# Vibronic coupling constants from electronic dephasing and initial population decay

**Lecturer:** We work with a model of the water cation in which the hole can sit in either of two valence orbitals. Assume $C_{2v}$ symmetry, no rotation, and two real orthonormal diabatic states, $|1\rangle$ of species $A_1$ and $|2\rangle$ of species $B_2$. Diabatic means that the nuclear kinetic energy does not connect them. There are three harmonic modes: a symmetric stretch $s$ and a bend $b$, both totally symmetric, and an antisymmetric stretch $c$ of species $B_2$. Their coordinates and momenta are dimensionless, with $[Q_j,p_l]=i\delta_{jl}$.

We keep the ionisation energies and the coupling to first order in the coordinates. Symmetry then allows $Q_s$ and $Q_b$ on the diagonal and $Q_c$ off it:

$$H=H_0+V,\qquad H_0=\sum_{j=s,b,c}\frac{\hbar\omega_j}{2}\left(p_j^2+Q_j^2\right),$$

$$V=\begin{pmatrix}E_1+\kappa_{1s}Q_s+\kappa_{1b}Q_b & \lambda Q_c\\ \lambda Q_c & E_2+\kappa_{2s}Q_s+\kappa_{2b}Q_b\end{pmatrix}.\tag{1}$$

All constants are real. I write $\Delta=E_2-E_1$ for the vertical gap and $d_j=\kappa_{2j}-\kappa_{1j}$ for the differences of slopes. The assumed quanta $\hbar\omega_s$, $\hbar\omega_b$ and $\hbar\omega_c$ are 450 meV, 200 meV and 460 meV, the same in the neutral molecule and in the ion.

**Student:** That does not fix the dynamics until you say how the ion is made.

**Lecturer:** It is made vertically. Ionisation is sudden and leaves the nuclei in the ground state $\chi_0$ of $H_0$, for which

$$\langle Q_j\rangle=0,\qquad \langle Q_jQ_l\rangle=\tfrac12\delta_{jl}.\tag{2}$$

Let $\rho$ be the electronic density matrix after tracing over the vibrations. Here are readings from two wave-packet calculations, made for this exercise with parameters that I withhold for now.

In run I the coupling $\lambda$ is set to zero and the electronic state starts as $(|1\rangle+|2\rangle)/\sqrt2$. The reading is the coherence $C=2|\rho_{12}|$, rounded to the nearest 0.001.

| $t$ (fs) | $C$ |
|---|---|
| 0.5 | 0.938 |
| 1 | 0.778 |
| 2 | 0.402 |
| 9 | 0.115 |

In run II the coupling is on and the ion starts in $|2\rangle$. The reading is the diabatic population $P=\rho_{22}$, rounded to the nearest 0.0001.

| $t$ (fs) | $P$ |
|---|---|
| 0.3 | 0.9938 |
| 0.6 | 0.9788 |
| 0.9 | 0.9625 |

Find $|d_s|$, $|d_b|$ and $|\lambda|$, with their uncertainties.

## The coherence without coupling

**Student:** I object to run I. With $\lambda=0$ nothing passes between the states, and there is no bath. What is there to decay?

**Lecturer:** An overlap. The populations stay at $1/2$ and the total state stays pure, but it has the form

$$|\Psi(t)\rangle=\frac{|1\rangle\chi_1(t)+|2\rangle\chi_2(t)}{\sqrt2},$$

where $\chi_n$ moves on the potential of state $n$. Tracing over the vibrations gives $\rho_{12}=\frac12\langle\chi_2|\chi_1\rangle$, so $C=|\langle\chi_2|\chi_1\rangle|$. This loss of overlap at fixed populations is what we call pure electronic dephasing.

The modes are independent, so the overlap is a product. Mode $c$ has the same Hamiltonian in both states and contributes a factor 1. For either of the others, put $a=(Q+ip)/\sqrt2$. In state $n$ the Heisenberg equation and its solution are

$$i\dot a=\omega a+\frac{\kappa_n}{\sqrt2\,\hbar},\qquad a(t)=a(0)e^{-i\omega t}+\alpha_n(t),$$

$$\alpha_n(t)=-\frac{\kappa_n}{\sqrt2\,\hbar\omega}\left(1-e^{-i\omega t}\right).$$

Since $a(0)$ annihilates the initial state, the packet at time $t$ is an eigenstate of $a$ with eigenvalue $\alpha_n(t)$, that is, a coherent state up to a phase. Two coherent states have an overlap of modulus $\exp(-|\alpha_2-\alpha_1|^2/2)$, and $|1-e^{-i\omega t}|^2=2(1-\cos\omega t)$. Therefore

$$C(t)=\exp\Big[-\sum_{j=s,b}S_j\,(1-\cos\omega_jt)\Big],\qquad S_j=\frac{d_j^2}{2(\hbar\omega_j)^2}.\tag{3}$$

When $\omega_jt\ll1$ for both modes, the leading term of the exponent gives

$$C(t)\simeq\exp\left(-\frac{Kt^2}{4\hbar^2}\right)=e^{-t^2/T^2},\qquad K=d_s^2+d_b^2,\qquad T=\frac{2\hbar}{\sqrt K}.\tag{4}$$

**Student:** The frequencies have dropped out of (4). How can the packets lose overlap before they have had time to move apart?

**Lecturer:** They separate in momentum first. To first order in time, $\alpha_2-\alpha_1=-i\,d\,t/(\sqrt2\,\hbar)$ is imaginary, and the imaginary part of $\alpha$ is $\langle p\rangle/\sqrt2$. The different forces build up a momentum difference of magnitude $|d|t/\hbar$, while the difference in position starts at order $t^2$.

Equation (3) also tells us what run I cannot give. The gap $\Delta$ and the mean slopes $(\kappa_{1j}+\kappa_{2j})/2$ do not appear in it, and each $d_j$ appears squared. That is why I asked for magnitudes of differences.

## Inverting the coherence

**Student:** Then the logarithm makes the problem linear, and two readings are enough. I will take the first two, where the signal is largest.

**Lecturer:** Write the solution for any two times $t_u$ and $t_v$. With $L=-\ln C$ and $f_{ju}=1-\cos\omega_jt_u$, the equations are

$$L_u=f_{su}S_s+f_{bu}S_b,\qquad L_v=f_{sv}S_s+f_{bv}S_b,$$

and their solution is

$$S_s=\frac{f_{bv}L_u-f_{bu}L_v}{D},\qquad S_b=\frac{f_{su}L_v-f_{sv}L_u}{D},\qquad D=f_{su}f_{bv}-f_{bu}f_{sv}.\tag{5}$$

For the errors, we take the times and frequencies as known and treat the rounding errors as independent and uniformly distributed over one rounding step $q$. Such an error has the variance

$$\frac1q\int_{-q/2}^{q/2}x^2\,dx=\frac{q^2}{12}.$$

The standard deviation of a coherence reading is thus $\sigma_C=$ 0.00029, and that of a population reading is $\sigma_P=$ 0.000029.

To first order, an error $\delta C$ changes $L$ by $-\delta C/C$. Any quantity of the form $X=g_uL_u+g_vL_v$ then has

$$\sigma_X^2=\sigma_C^2\left(\frac{g_u^2}{C_u^2}+\frac{g_v^2}{C_v^2}\right).\tag{6}$$

From (5), the weights $(g_u,g_v)$ are $(f_{bv},-f_{bu})/D$ for $S_s$ and $(-f_{sv},f_{su})/D$ for $S_b$. The sum

$$K=2(\hbar\omega_s)^2S_s+2(\hbar\omega_b)^2S_b$$

has the same form, and its weights are the same combination of those two sets. Now put in your pair.

**Student:** I get $S_s=$ 0.66 ± 0.24 and $S_b=$ 2.3 ± 1.2. That cannot be right. The readings have three decimals, and I can hardly tell whether the bend takes part.

**Lecturer:** It is right, and the cause is your determinant, $D=$ 6.18 × 10⁻⁵. Insert $1-\cos x=x^2/2-x^4/24+\dots$ into $D$. The terms of fourth order in the times cancel, and the leading term is of sixth order:

$$D\simeq\frac{\omega_s^2\omega_b^2\,t_u^2t_v^2}{48}\left(\omega_s^2-\omega_b^2\right)\left(t_v^2-t_u^2\right).$$

The numerators of the weights are of second order. If both times are shortened by a common factor, the errors of $S_s$ and $S_b$ therefore grow as the fourth power of that factor. Equation (4) says the same thing: at early times the two modes produce the same function of $t$.

**Student:** So the early readings are useless?

**Lecturer:** They determine the combination that appears in (4). The two errors come from the same readings, and multiplying the weights gives their covariance,

$$\operatorname{cov}(S_s,S_b)=-\frac{\sigma_C^2}{D^2}\left(\frac{f_{bv}f_{sv}}{C_u^2}+\frac{f_{bu}f_{su}}{C_v^2}\right).$$

For your pair the correlation coefficient is -0.99998. An overestimate of one $S_j$ comes with an underestimate of the other, and they largely cancel in $K$. Equation (6) gives $K=$ 0.447 ± 0.003 eV², an uncertainty below one percent.

To separate the modes, choose a time at which one of them drops out. The stretch has a period of 9.19 fs, and after one period its two packets coincide again. At 9 fs we have $f_s=$ 0.0085 and $f_b=$ 1.918, so that reading is governed by the bend. Pair it with the reading at 2 fs, where $f_s=$ 0.798 and $f_b=$ 0.179.

**Student:** Now $D=$ 1.53, and I find $S_s=$ 0.8900 ± 0.0009 and $S_b=$ 1.1235 ± 0.0013. The error of $S_b$ has fallen more than a hundredfold, although both signals are smaller.

**Lecturer:** The larger determinant outweighs the factors $1/C$ in (6). To finish, invert the definition of $S_j$ and differentiate:

$$|d_j|=\hbar\omega_j\sqrt{2S_j},\qquad \frac{\sigma_{d_j}}{|d_j|}=\frac{\sigma_{S_j}}{2S_j}.$$

This gives $|d_s|=$ 600.4 ± 0.3 meV and $|d_b|=$ 299.8 ± 0.2 meV. The same pair gives $K=$ 0.4503 ± 0.0004 eV². Since the relative error of $T$ is half that of $K$, the dephasing time is $T=$ 1.9617 ± 0.0008 fs.

**Student:** Two parameters fitted to two readings prove nothing about the model.

**Lecturer:** We have two readings left that did not enter this solution. With the inferred values, (3) predicts 0.9376 at 0.5 fs and 0.7776 at 1 fs. Both round to the tabulated values.

**Student:** But the Gaussian (4) with your $T$ gives 0.354 at 2 fs, and the table says 0.402.

**Lecturer:** There $\omega_st=$ 1.37, so the premise of (4) is not met. Because $1-\cos x\le x^2/2$, the Gaussian is a lower bound on (3). The time $T$ describes the initial curvature, and for the later readings we need the full cosines.

The plot below shows the four readings of run I with (3), drawn for the inferred $S_s=$ 0.8900 and $S_b=$ 1.1235, its bend factor alone, and the Gaussian (4) with $T=$ 1.96 fs. The Gaussian stays close to the first two readings and then falls towards zero, while the full curve passes through a minimum and partly recovers. After one stretch period, at 9.19 fs, the full curve touches the bend factor, which is why the reading at 9 fs separates the modes.

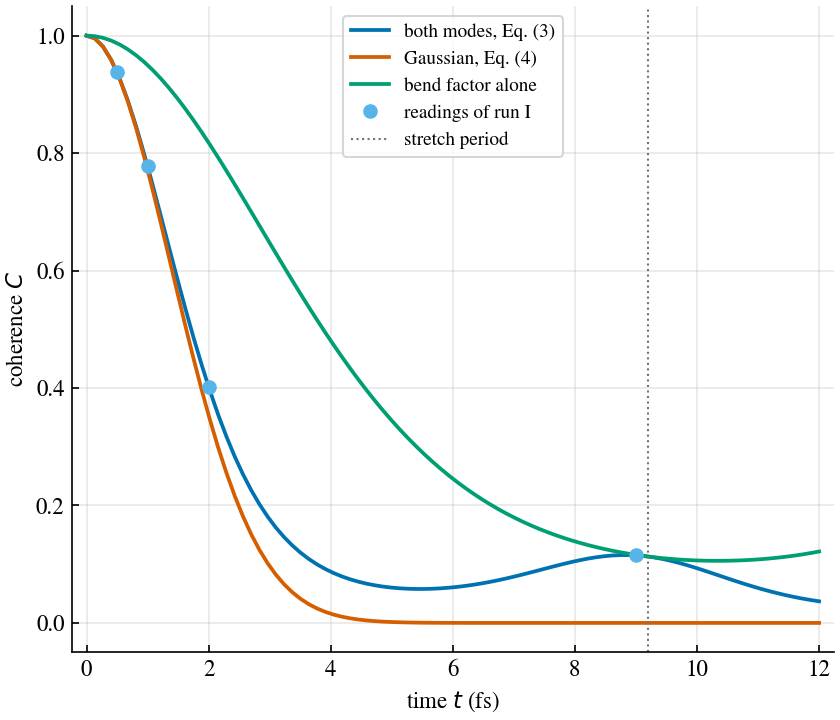

## The start of the motion with coupling

**Student:** In run II the packets are exchanged between the two states, so the coherent-state solution is gone. What replaces it?

**Lecturer:** An expansion in time. Let $W$ be the density operator of electrons and nuclei together, starting as the product $W_0$ of an electronic state and $|\chi_0\rangle\langle\chi_0|$. Then

$$W(t)=W_0-\frac{it}{\hbar}[H,W_0]-\frac{t^2}{2\hbar^2}\big[H,[H,W_0]\big]+O(t^3).$$

The operator $H_0$ commutes with $W_0$, so it drops out of the first commutator. It drops out of the outer commutator as well when we trace over the vibrations, since that trace of $[H_0,A]$ vanishes for the operators $A$ that occur here. Through second order, $\rho$ is therefore what we would get by evolving under $V$ at fixed $Q$ and averaging over $|\chi_0|^2$.

Write $\rho=(1+\mathbf r\cdot\boldsymbol\sigma)/2$, with the Pauli matrices chosen so that $\sigma_z=|1\rangle\langle1|-|2\rangle\langle2|$. Apart from a multiple of the unit matrix, $V=\frac\hbar2\boldsymbol\Omega\cdot\boldsymbol\sigma$, where

$$\hbar\boldsymbol\Omega=\big(2\lambda Q_c,\;0,\;-\Delta-d_sQ_s-d_bQ_b\big).$$

At fixed $Q$ the vector $\mathbf r$ precesses according to $\dot{\mathbf r}=\boldsymbol\Omega\times\mathbf r$. Hence

$$\mathbf r(t)=\mathbf r_0+t\,\langle\boldsymbol\Omega\rangle\times\mathbf r_0+\frac{t^2}{2}\big\langle\boldsymbol\Omega\,(\boldsymbol\Omega\cdot\mathbf r_0)-\Omega^2\,\mathbf r_0\big\rangle+O(t^3).\tag{7}$$

The averages follow from (2):

$$\langle\Omega_x\rangle=\langle\Omega_x\Omega_z\rangle=0,\qquad\langle\Omega_x^2\rangle=\frac{2\lambda^2}{\hbar^2},\qquad\langle\Omega_z\rangle=-\frac\Delta\hbar,\qquad\langle\Omega_z^2\rangle=\frac{\Delta^2+K/2}{\hbar^2}.$$

In the $z$ component of (7) the linear term vanishes and the terms in $\Omega_z^2$ cancel, which leaves

$$r_z(t)=r_z(0)\left(1-\frac{\lambda^2t^2}{\hbar^2}\right)+O(t^3).$$

An equal superposition has $r_z(0)=0$ and shows no change of population at this order. That is why run II starts in $|2\rangle$, with $r_z(0)=-1$. From $P=(1-r_z)/2$ we obtain

$$P(t)=1-\frac{\lambda^2t^2}{2\hbar^2}+O(t^4).\tag{8}$$

**Student:** I have two complaints. The coupling vanishes at $Q_c=0$, where the packet is centred, yet population leaves. And you have turned a third-order remainder into a fourth-order one.

**Lecturer:** The loss depends on the mean square of the coupling, and the zero-point spread makes that $\lambda^2\langle Q_c^2\rangle=\lambda^2/2$. As for the remainder, both $H$ and the initial state of run II are real in the coordinate representation. It follows that $\Psi(-t)=\Psi(t)^*$, so $P$ is even in $t$ and has no cubic term.

The sign of $\lambda$ is again out of reach. Replacing $Q_c$ by $-Q_c$ reverses it and leaves both $H_0$ and $\chi_0$ unchanged.

## Inverting the population

**Student:** Then each reading gives me $\lambda^2$ directly, as

$$y(t)=\frac{2\hbar^2\,[1-P(t)]}{t^2}.$$

But the three readings give 0.0597, 0.0510 and 0.0401 eV². They drift by far more than rounding can explain. Is (8) wrong?

**Lecturer:** Equation (8) fixes the limit of $y$ as $t\to0$. Since $P$ is even,

$$y(t)=\lambda^2+\beta_1t^2+\beta_2t^4+\beta_3t^6+\dots,$$

and you are seeing the higher terms. We can eliminate them without knowing the coefficients. The readings lie at $t=k\tau$, with $\tau=$ 0.3 fs and $k=1,2,3$. Call the corresponding values $y_k$ and form the estimate

$$\Lambda=\sum_kw_k\,y_k,\qquad\sum_kw_k=1.$$

With two readings we also demand $\sum_kw_kk^2=0$, which removes $\beta_1$ and gives the weights $(4/3,-1/3)$. With three we add $\sum_kw_kk^4=0$, which removes $\beta_2$ and gives $(3/2,-3/5,1/10)$. The first surviving sum supplies the leading remainder $\Lambda-\lambda^2$.

An error $\delta P_k$ changes $y_k$ by $-2\hbar^2\delta P_k/(k\tau)^2$. For independent errors, and with $|\lambda|$ estimated as $\sqrt\Lambda$,

$$\sigma_\Lambda=\frac{2\hbar^2\sigma_P}{\tau^2}\left(\sum_k\frac{w_k^2}{k^4}\right)^{1/2},\qquad\sigma_\lambda=\frac{\sigma_\Lambda}{2\sqrt\Lambda}.\tag{9}$$

| Readings used | Leading remainder in $\Lambda$ | Estimate of $\lvert\lambda\rvert$ (meV) | $\sigma_\lambda$ (meV) |
|---|---|---|---|
| first | $\beta_1\tau^2$ | 244.3 | 0.57 |
| first two | $-4\beta_2\tau^4$ | 250.2 | 0.74 |
| all three | $36\beta_3\tau^6$ | 250.9 | 0.84 |

**Student:** The first line has the smallest error bar. Why should I prefer the last?

**Lecturer:** Because (9) carries the rounding error and leaves out the remainder. Going from one reading to two shifts the result by 5.8 meV, more than five times the first error bar. Going from two to three shifts it by 0.7 meV, less than a quarter of the previous step. We accept a somewhat larger rounding error in exchange for removing two orders of the remainder.

**Student:** Why not take the readings earlier and make the remainder as small as we like?

**Lecturer:** Halving $\tau$ divides the leading remainder of the last line by $2^6$, but by (9) it multiplies $\sigma_\Lambda$ by four at the same rounding step. As $\tau\to0$ the population loss disappears into the last decimal. From the readings we have, I take $|\lambda|=$ 250.9 ± 0.8 meV.

## Putting the two runs together

**Student:** You obtained $K$ with the coupling switched off. Does $T$ mean anything once it is on?

**Lecturer:** Equation (7) answers that too. Start from $(|1\rangle+e^{i\varphi}|2\rangle)/\sqrt2$, so that $\mathbf r_0=(\cos\varphi,\sin\varphi,0)$. Through second order,

$$r_x=\cos\varphi+\frac{\Delta t}{\hbar}\sin\varphi-\frac{t^2}{2}\langle\Omega_z^2\rangle\cos\varphi,$$

$$r_y=\sin\varphi-\frac{\Delta t}{\hbar}\cos\varphi-\frac{t^2}{2}\left(\langle\Omega_z^2\rangle+\langle\Omega_x^2\rangle\right)\sin\varphi.$$

In $C^2=r_x^2+r_y^2$ the gap cancels at this order, and taking the square root gives

$$C(t)=1-\left(\frac K4+\lambda^2\sin^2\varphi\right)\frac{t^2}{\hbar^2}+O(t^3).\tag{10}$$

For $\lambda=0$ this reproduces the start of (4) by a second route. For $\varphi=0$, the phase used in run I, the initial curvature is the same with coupling as without, because the coupling turns $\mathbf r$ about the $x$ axis and $\mathbf r_0$ lies along that axis.

For $\varphi=\pi/2$ the curvature is larger by the fraction $4\lambda^2/K$. The two runs have independent errors, so the relative errors of $\Lambda$ and $K$ add in quadrature. We predict an increase of 55.9 ± 0.4 percent.

**Student:** And what have we learned about the potential surfaces, if we know neither the gap nor the separate slopes?

**Lecturer:** The shape of the gap around their intersection. The two eigenvalues of $V$ in (1) differ by

$$\sqrt{\left(\Delta+d_sQ_s+d_bQ_b\right)^2+4\lambda^2Q_c^2}.$$

They meet on the line where $Q_c=0$ and $\Delta+d_sQ_s+d_bQ_b=0$. Away from that line the gap opens linearly, so the intersection is conical. Per unit of dimensionless coordinate, the gap grows by $\sqrt K=$ 671.1 ± 0.3 meV along the direction $(d_s,d_b)$, and by $2|\lambda|=$ 502 ± 2 meV along $Q_c$. Initial dephasing gives one slope of the cone and initial population decay gives the other. The distance of the line from the origin, $|\Delta|/\sqrt K$, needs the gap as a further datum.

**Student:** Now show me what you put in.

**Lecturer:** The assumed slopes were $\kappa_{1s}=$ −200 meV, $\kappa_{2s}=$ 400 meV, $\kappa_{1b}=$ 150 meV and $\kappa_{2b}=$ −150 meV. The assumed gap was 2000 meV and the assumed coupling 250 meV. Run I came from (3), and run II from propagating (1) with four oscillator levels per mode.

| Quantity | Inferred (meV) | Assumed (meV) |
|---|---|---|
| $\lvert d_s\rvert$ | 600.4 ± 0.3 | 600 |
| $\lvert d_b\rvert$ | 299.8 ± 0.2 | 300 |
| $\lvert\lambda\rvert$ | 250.9 ± 0.8 | 250 |

Each inferred value lies within two standard deviations of the assumed one. With the unrounded populations, the three-reading estimate is 249.88 meV, so the remainder contributes less than half a standard deviation. Your estimate from the first reading alone is too low by more than five of its own standard deviations.

These constants belong to the model: two diabatic states, linear coupling, common harmonic frequencies and vertical preparation from the vibrational ground state. Under those premises (3) holds at all times when $\lambda=0$, while (8) and (10) give the terms of order $t^2$ for any $\lambda$.